# A sphere that leaves the outside field unchanged

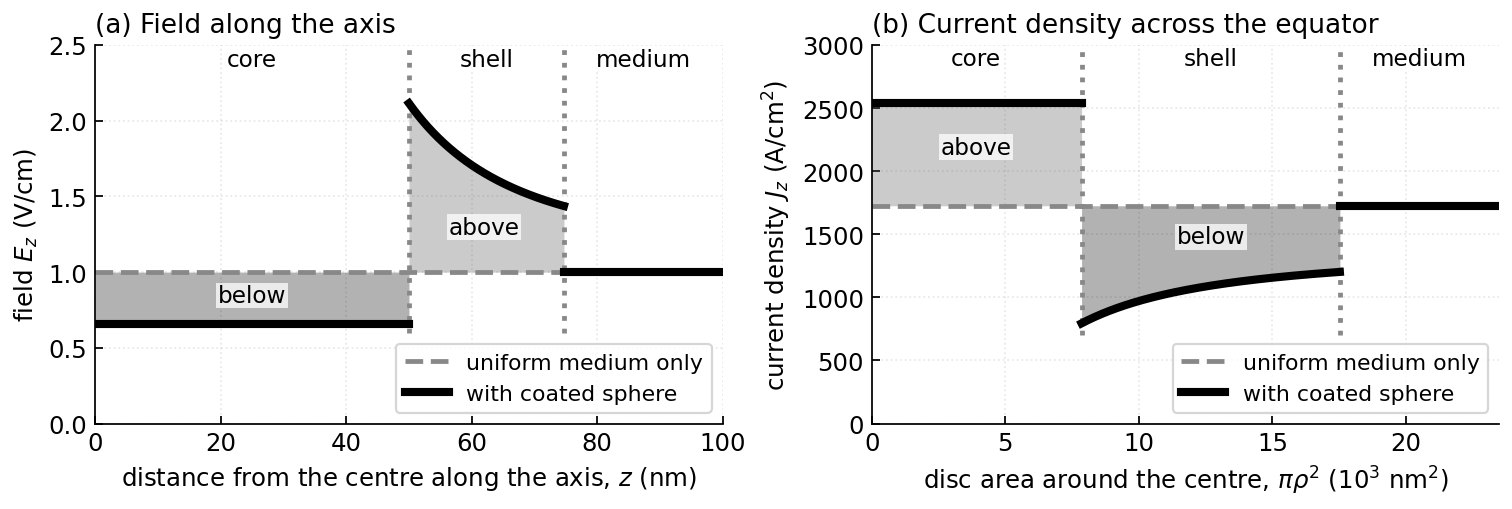

A conducting core with a less conducting shell sits in a medium carrying a uniform field along $z$. The curves solve the steady-current equations for perfect contacts, with conductivities typical of crystalline indium tin oxide in an amorphous shell.

**Voltage.** In (a), area under the curve is voltage. Multiply the depth of the core's "below" band by its 50 nm width: about 17 (V/cm) nm is missing. To restore it, the 25 nm shell needs an average excess of about 0.7 V/cm. Compare that with the "above" band. From centre to outer surface, the voltage is that of the plain medium.

**Current.** Panel (b) crosses the equator, the plane through the centre perpendicular to the field. Its horizontal axis is disc area, so area under the curve is current. Now the core has the surplus and the shell the deficit. These bands balance too.

**Neutrality.** Here surface potential and normal current vary as $\cos\theta$, with $\theta$ measured from $z$. One number fixes each pattern: (a) matches the first, (b) the second. Both match at only one medium conductivity, here 1726 S/cm; any other leaves a disturbance outside. The matched medium cannot distinguish the coated sphere from a ball of itself. In it, the sphere is a **neutral inclusion**: distorted inside, invisible outside.